\section*{Radius of curvature of the lateral junction tip: limits and scaling}

\subsection*{Model and conventions}

Boron driven into n-type silicon through a window in a mask forms the p region of a planar diode. The \emph{tip} is the point where the junction meets the surface, and $R$ is the radius of curvature of the junction there, in the plane perpendicular to the straight mask edge. The silicon fills $y>0$, the window is the half-plane $x<0$ of the surface, and the mask covers $x>0$. The results hold under four premises.

\begin{enumerate}
\item At time $t=0$ a dose $Q$ per unit area lies in a sheet of zero thickness at the surface of the window.
\item The boron diffuses with a constant, isotropic diffusivity $D$ and does not drift.
\item The whole surface, window and mask alike, is stationary and reflects boron, so the concentration $C$ obeys $\partial C/\partial y=0$ at $y=0$.
\item The donors are immobile and have a uniform density $N_B$. The junction is the contour $C=N_B$.
\end{enumerate}

Put $L=2\sqrt{Dt}$. A strip of width $dx'$ acts as a line source, and reflection at the surface doubles its free-space Gaussian. Summing over the window gives
\begin{equation}
C=\frac{2Q}{\pi L^2}\int_{-\infty}^{0}e^{-[(x-x')^2+y^2]/L^2}\,dx'
=\frac{C_s}{2}\,e^{-y^2/L^2}\,\mathrm{erfc}\frac{x}{L},
\label{eq:C}
\end{equation}
where $C_s=2Q/(\sqrt{\pi}L)$ is the surface concentration far inside the window.

\subsection*{Dimensional analysis}

Because $C$ is proportional to $Q$, the junction depends on $Q$ and $N_B$ through their ratio, which is a length. The diffusivity and the time enter through $L$. The four parameters thus reduce to two lengths, $L$ and $\ell$, and one dimensionless ratio $s$:
\begin{equation}
\ell=\frac{2Q}{\sqrt{\pi}N_B},\qquad s=\frac{\ell}{L}=\frac{C_s}{N_B},\qquad \Lambda=\ln s .
\end{equation}
Every length of the junction is $L$ times a function of $s$. Multiplying $Q/N_B$ by $\lambda$ and $Dt$ by $\lambda^2$ therefore magnifies the junction by $\lambda$ without changing its shape.

With $X=x/L$ and $Y=y/L$, the junction is the curve
\begin{equation}
Y^2=\Lambda+\ln\left(\tfrac12\,\mathrm{erfc}\,X\right).
\label{eq:curve}
\end{equation}
Since $\mathrm{erfc}\,X<2$, a junction exists for $s>1$. Its depth $y_j$ far inside the window follows from $X\to-\infty$, and the tip position $x_t=L\xi$ follows from $Y=0$:
\begin{equation}
y_j=L\sqrt{\Lambda},\qquad \mathrm{erfc}\,\xi=\frac{2}{s}.
\label{eq:tip}
\end{equation}
The tip lies under the mask for $s>2$, at the mask edge for $s=2$, and inside the window for $1<s<2$.

\subsection*{The radius at the tip}

Define
\begin{equation}
\rho(X)=-\frac12\frac{d}{dX}\ln\mathrm{erfc}\,X=\frac{e^{-X^2}}{\sqrt{\pi}\,\mathrm{erfc}\,X}.
\end{equation}
Expanding Eq.~\eqref{eq:curve} about the tip gives $Y^2=2\rho(\xi)(\xi-X)$ to first order in $\xi-X$, or $x=x_t-y^2/[2L\rho(\xi)]+O(y^4)$. There is no term linear in $y$, so the junction meets the surface at a right angle. A circle of radius $R$ with the same tangent has $x=x_t-y^2/(2R)+O(y^4)$, and comparison gives
\begin{equation}
R=L\rho(\xi)=\frac{L\,e^{-\xi^2}}{\sqrt{\pi}\,\mathrm{erfc}\,\xi}.
\label{eq:R}
\end{equation}
Eliminating $\mathrm{erfc}\,\xi$ with Eq.~\eqref{eq:tip} yields a second form,
\begin{equation}
R=\frac{\ell}{2\sqrt{\pi}}\,e^{-\xi^2}=\frac{Q}{\pi N_B}\,e^{-\xi^2}.
\label{eq:R2}
\end{equation}
For a given dose and substrate, no drive-in can make $R$ larger than $Q/(\pi N_B)$.

\subsection*{Bounds for all $s>1$}

The function $\rho(X)$ equals the mean of a variable $v$ distributed with weight $e^{-v^2}$ on $v>X$, so $\rho>X$. Differentiation gives $\rho'=2\rho(\rho-X)>0$. Integration by parts gives the mean square $\tfrac12+X\rho$, so the variance is $(1-\rho')/2$. A variance is positive, and hence $0<\rho'<1$.

Along the junction $Y\,dY/dX=-\rho$. Differentiating once more gives the local radius of curvature $r$:
\begin{equation}
\frac{r}{L}=\frac{(Y^2+\rho^2)^{3/2}}{\rho^2+\rho'Y^2}\ge\sqrt{Y^2+\rho^2}.
\end{equation}
The derivative of $Y^2+\rho^2$ along the junction is $-2\rho(1-\rho')<0$. This sum therefore rises from $\rho(\xi)^2$ at the tip to $\Lambda$ as $X\to-\infty$. It follows that the tip is the most sharply curved point of the junction and that
\begin{equation}
x_t<R<y_j .
\label{eq:bounds}
\end{equation}

\subsection*{Large $s$: tip far under the mask}

For $\xi\gg1$ the asymptotic series of the complementary error function is
\begin{equation}
\mathrm{erfc}\,\xi=\frac{e^{-\xi^2}}{\sqrt{\pi}\,\xi}\left[1-\frac{1}{2\xi^2}+\frac{3}{4\xi^4}+O(\xi^{-6})\right].
\end{equation}
Inserting it in Eq.~\eqref{eq:R} and inverting the bracket gives
\begin{equation}
R=x_t\left[1+\frac{1}{2\xi^2}-\frac{1}{2\xi^4}+O(\xi^{-6})\right].
\label{eq:large}
\end{equation}
Thus $R$ tends to $x_t$, with the leading correction $L^2/(2x_t)$. The centre of the osculating circle lies on the surface, inside the window, at this small distance from the mask edge.

To express the limit through the process parameters, write the tip condition as $\Lambda=\xi^2+\ln[2\sqrt{\pi}\rho(\xi)]$. To leading order $\rho\simeq\xi\simeq\sqrt{\Lambda}$, and substituting this in the logarithm gives $\xi^2=\Lambda-\tfrac12\ln(4\pi\Lambda)+O(\ln\Lambda/\Lambda)$. Equation~\eqref{eq:large} gives $\rho^2=\xi^2+1+O(\xi^{-2})$, so
\begin{equation}
R\simeq L\left[\Lambda+1-\tfrac12\ln(4\pi\Lambda)\right]^{1/2}.
\label{eq:log}
\end{equation}
Dividing by the depth and expanding the square roots gives
\begin{equation}
\frac{x_t}{y_j}\simeq1-\frac{\ln(4\pi\Lambda)}{4\Lambda},\qquad
\frac{R}{y_j}\simeq1-\frac{\ln(4\pi\Lambda)-2}{4\Lambda}.
\end{equation}
The ratios of the three lengths in Eq.~\eqref{eq:bounds} tend to one, but the approach is logarithmically slow in $s$.

\subsection*{$s$ near 2: tip at the mask edge}

At $X=0$ we have $\rho=1/\sqrt{\pi}$ and $\rho'=2\rho^2=2/\pi$. For $|\xi|\ll1$, therefore,
\begin{equation}
R=\frac{L}{\sqrt{\pi}}+\frac{2}{\pi}\,x_t+O(L\xi^2).
\end{equation}
The radius stays finite as $x_t$ passes through zero, and its scale is $L$. From $\mathrm{erfc}\,\xi=1-2\xi/\sqrt{\pi}+O(\xi^3)$ the tip lies at $\xi\simeq(\sqrt{\pi}/2)(1-2/s)$, and Eq.~\eqref{eq:R2} becomes
\begin{equation}
R=\frac{Q}{\pi N_B}\left[1-\frac{\pi}{4}\left(1-\frac{2}{s}\right)^2+O(\xi^4)\right].
\end{equation}

\subsection*{$s$ near 1: the vanishing p region}

Because $\mathrm{erfc}(-\xi)=2-\mathrm{erfc}\,\xi$, replacing $L$ by $\ell-L$ at fixed $\ell$ reverses the sign of $\xi$. Equation~\eqref{eq:R2} is even in $\xi$, so $R$ has the same value at $L$ and at $\ell-L$. Put $\delta=1-1/s\ll1$, so that $\ell-L=\ell\delta$. Equation~\eqref{eq:log}, applied at the diffusion length $\ell\delta$, gives
\begin{equation}
R\simeq\ell\delta\left[\Lambda_\delta+1-\tfrac12\ln(4\pi\Lambda_\delta)\right]^{1/2},\qquad \Lambda_\delta=\ln\frac1\delta .
\label{eq:small}
\end{equation}
The tip recedes into the window as $x_t\simeq-\ell\sqrt{\Lambda_\delta}$, while the depth shrinks as
\begin{equation}
y_j=\ell(1-\delta)\sqrt{-\ln(1-\delta)}=\ell\sqrt{\delta}\left[1-\tfrac34\delta+O(\delta^2)\right].
\end{equation}
The ratio $R/y_j$ consequently falls to zero as $\sqrt{\delta\ln(1/\delta)}$.

\subsection*{Scaling with each parameter}

Differentiating $\mathrm{erfc}\,\xi=2L/\ell$ at fixed $\ell$ and using Eq.~\eqref{eq:R2} gives
\begin{equation}
\frac{\partial\xi}{\partial L}=-\frac{1}{2R},\qquad \frac{\partial R}{\partial L}=\xi .
\label{eq:dL}
\end{equation}
The local exponent of $R$ with respect to $L$ is therefore $p=x_t/R$. Since $R$ is homogeneous of degree one in $L$ and $\ell$, its exponent with respect to $\ell$ is $1-p$. In terms of the four parameters,
\begin{equation}
\frac{\partial\ln R}{\partial\ln t}=\frac{\partial\ln R}{\partial\ln D}=\frac{p}{2},\qquad
\frac{\partial\ln R}{\partial\ln Q}=-\frac{\partial\ln R}{\partial\ln N_B}=1-p .
\label{eq:exponents}
\end{equation}
For large $s$, Eq.~\eqref{eq:large} gives $1-p\simeq1/(2\xi^2)$. The exponent $p$ passes through zero at $s=2$ and tends to $-\infty$ as $s\to1$.

\paragraph{Time.} The junction disappears at $t_*=Q^2/(\pi DN_B^2)$, and $s=\sqrt{t_*/t}$. At short times the leading term of Eq.~\eqref{eq:log} is $R\simeq\sqrt{2Dt\ln(t_*/t)}$. Close to $t_*$, Eq.~\eqref{eq:small} applies with $\delta\simeq(t_*-t)/(2t_*)$.

\paragraph{Dose.} The threshold for a junction is $Q_*=N_B\sqrt{\pi Dt}$, and $s=Q/Q_*$. Just above it, Eq.~\eqref{eq:small} applies with $\delta=1-Q_*/Q$. At large dose $R\simeq L\sqrt{\ln(Q/Q_*)}$. The growth with dose is monotonic, because $p<1$ by Eq.~\eqref{eq:bounds}.

\paragraph{Substrate doping.} For light doping $R\simeq L\sqrt{\ln(C_s/N_B)}$. The radius falls monotonically with $N_B$ and vanishes at $N_B=C_s$, following Eq.~\eqref{eq:small} with $\delta=1-N_B/C_s$.

\paragraph{Temperature.} Take $D=D_0e^{-E_a/k_BT}$, with prefactor $D_0$, activation energy $E_a$, Boltzmann constant $k_B$ and temperature $T$. At fixed time,
\begin{equation}
\frac{\partial\ln R}{\partial T}=\frac{pE_a}{2k_BT^2}.
\label{eq:T}
\end{equation}
The apparent activation energy of $R$ is $pE_a/2$, which tends to $E_a/2$ at low temperature and changes sign at $s=2$.

\subsection*{Crossovers}

We place the boundary of the large-$s$ regime where $R$ exceeds $x_t$ by one tenth. This point is unique, since $\rho'<1<\rho/\xi$ makes $\rho/\xi$ decrease for $\xi>0$. By Eq.~\eqref{eq:dL}, $\partial x_t/\partial L=\xi-1/(2\rho)$, so the tip advances until $2\xi\rho=1$ and then retreats. The radius peaks at $\xi=0$. The depth obeys $y_j^2=L^2\ln(\ell/L)$ and peaks at $\Lambda=1/2$. A drive-in passes these points in the order of the table, whose entries are independent of $Q$, $N_B$ and $D$.

\begin{center}
\begin{tabular}{lcccc}
\hline
Event & $s$ & $t/t_*$ & $\xi$ & $R/\ell$\\
\hline
$R/x_t=11/10$ & $539$ & $3.44 \times 10^{-6}$ & $2.05$ & $0.00419$\\
$x_t$ greatest & $4.42$ & $0.0511$ & $0.532$ & $0.213$\\
$R$ greatest & $2$ & $1/4$ & $0$ & $0.282$\\
$y_j$ greatest & $1.65$ & $0.368$ & $-0.191$ & $0.272$\\
Junction disappears & $1$ & $1$ & $-\infty$ & $0$\\
\hline
\end{tabular}
\end{center}

\subsection*{Finite window width}

Replacing the half-plane by a window $-w<x<0$ adds a second ratio, $\omega=w/L$. In Eq.~\eqref{eq:C}, $\mathrm{erfc}\,X$ becomes $\mathrm{erfc}\,X-\mathrm{erfc}(X+\omega)$. Let $\xi$ now denote the right-hand tip of this profile. The same expansion about the tip shows that its radius $R_w$ is $L$ times the mean of $v$ with weight $e^{-v^2}$ on $\xi<v<\xi+\omega$:
\begin{equation}
R_w=L\rho(\xi)\,\frac{1-a}{1-a\,\rho(\xi)/\rho(\xi+\omega)},\qquad a=e^{-\omega(2\xi+\omega)} .
\end{equation}
For a wide window, $a\ll1$, the relative correction to Eq.~\eqref{eq:R} at the same tip position is $-a[1-\rho(\xi)/\rho(\xi+\omega)]$.

For a narrow window, put $m=\xi+\omega/2$ and take $\omega\ll1$ and $m\omega\ll1$. To first order the weight is proportional to $1-2m(v-m)$, and $(v-m)^2$ averages to $\omega^2/12$ over the interval. Hence
\begin{equation}
R_w\simeq\left(x_t+\frac{w}{2}\right)\left(1-\frac{\omega^2}{6}\right),
\end{equation}
which tends to the radius of a semicircular contour around a single line source. Placing the crossover at $a=1/e$ gives the width $w_c=L(\sqrt{\xi^2+1}-\xi)$.

\subsection*{Numbers for a boron planar diode}

Take a dose $Q=10^{14}\,\mathrm{cm^{-2}}$, a substrate with $N_B=10^{15}\,\mathrm{cm^{-3}}$, and a drive-in of $3600\,\mathrm{s}$ at $1400\,\mathrm{K}$. The diffusivity has the assumed parameters $D_0=1\,\mathrm{cm^2/s}$ and $E_a=3.5\,\mathrm{eV}$, so the following numbers are those of the model.

These inputs give $D=2.52 \times 10^{-13}\,\mathrm{cm^2/s}$, $L=0.602\,\mu\mathrm{m}$, $\ell=0.113\,\mathrm{cm}$ and $C_s=1.87 \times 10^{18}\,\mathrm{cm^{-3}}$. Then $s=1870$ and $\xi=2.31$, which places the diode in the large-$s$ regime. The tip lies $1.39\,\mu\mathrm{m}$ under the mask and has the radius $R=1.51\,\mu\mathrm{m}$. This radius is $8.1$\,\% above $x_t$ and $8.9$\,\% below the depth $y_j=1.65\,\mu\mathrm{m}$. At this tip position the crossover width of the window is $w_c=0.124\,\mu\mathrm{m}$.

The next table varies the substrate doping at fixed dose and drive-in. Lengths are in micrometres, and the last two columns are the large-$s$ approximations to $R$.

\begin{center}
\begin{tabular}{ccccccc}
\hline
$N_B$ ($\mathrm{cm^{-3}}$) & $s$ & $x_t$ & $y_j$ & $R$ & $x_t+L^2/(2x_t)$ & Eq.~\eqref{eq:log}\\
\hline
$10^{14}$ & $1.87 \times 10^{4}$ & $1.649$ & $1.888$ & $1.747$ & $1.759$ & $1.747$\\
$10^{15}$ & $1870$ & $1.393$ & $1.652$ & $1.505$ & $1.523$ & $1.506$\\
$10^{16}$ & $187$ & $1.087$ & $1.377$ & $1.222$ & $1.253$ & $1.225$\\
$10^{17}$ & $18.7$ & $0.687$ & $1.030$ & $0.866$ & $0.950$ & $0.878$\\
\hline
\end{tabular}
\end{center}

Across these three decades of doping the radius changes by a factor of $2.02$. For the substrate with $N_B=10^{15}\,\mathrm{cm^{-3}}$, Eq.~\eqref{eq:exponents} gives a time exponent of $0.463$ and a dose exponent of $0.0749$. A small fractional change in time thus moves $R$ by $6.2$ times as much as the same fractional change in dose. By Eq.~\eqref{eq:T}, $R$ grows by $0.96$\,\% per kelvin.

The substrate doping $N_B$ rises in the figure almost to $C_s$, at fixed $Q=10^{14}\,\mathrm{cm^{-2}}$ and $L=0.602\,\mu\mathrm{m}$, and the radius $R$ stays between the tip position $x_t$ and the depth $y_j$ throughout. The large-$s$ form, Eq.~\eqref{eq:log}, is only 1.3\,\% too high at $N_B=10^{17}\,\mathrm{cm^{-3}}$, but it fails as the tip nears the mask edge. Beyond that point $x_t$ is negative, and $R$ and $y_j$ fall towards zero.

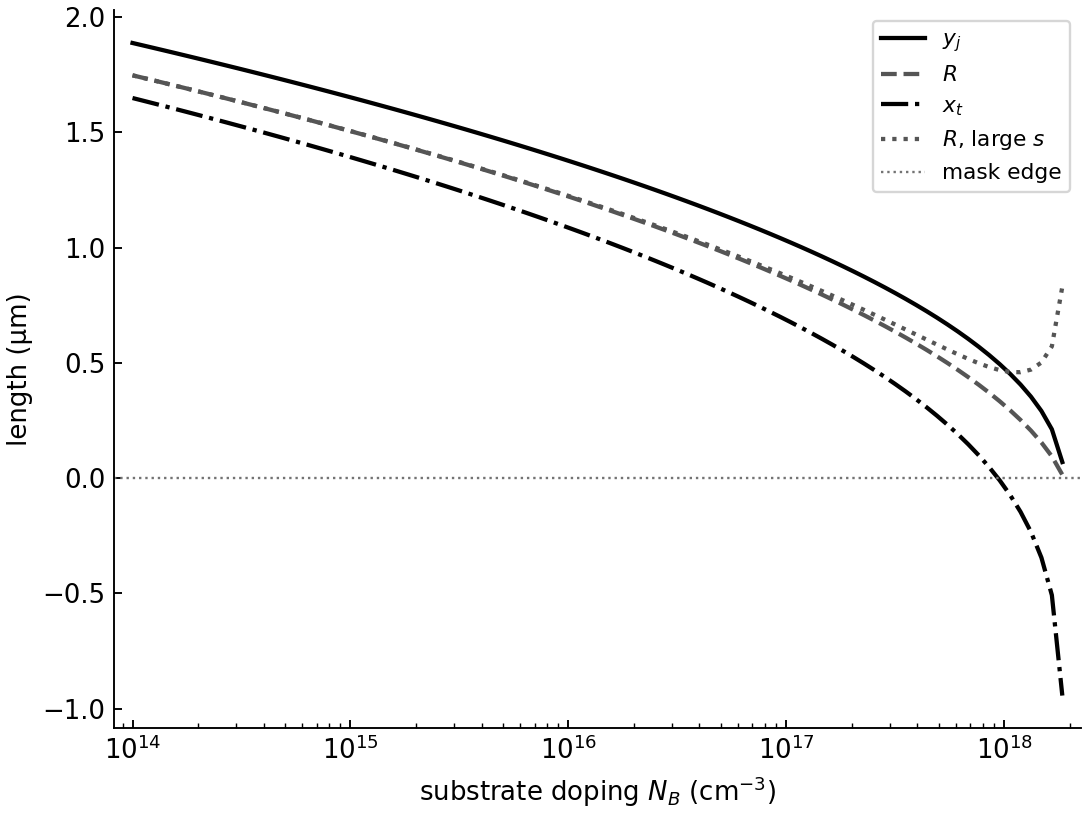

At the same temperature this diode leaves the large-$s$ regime after $4.4 \times 10^{4}\,\mathrm{s}$. Its tip turns back after $6.5 \times 10^{8}\,\mathrm{s}$, and its radius peaks at $Q/(\pi N_B)=318\,\mu\mathrm{m}$ after $3.2 \times 10^{9}\,\mathrm{s}$. With the drive-in held at $3600\,\mathrm{s}$, the diode leaves the large-$s$ regime when $N_B$ exceeds $3.5 \times 10^{15}\,\mathrm{cm^{-3}}$, and the tip lies at the mask edge for $N_B=9.4 \times 10^{17}\,\mathrm{cm^{-3}}$.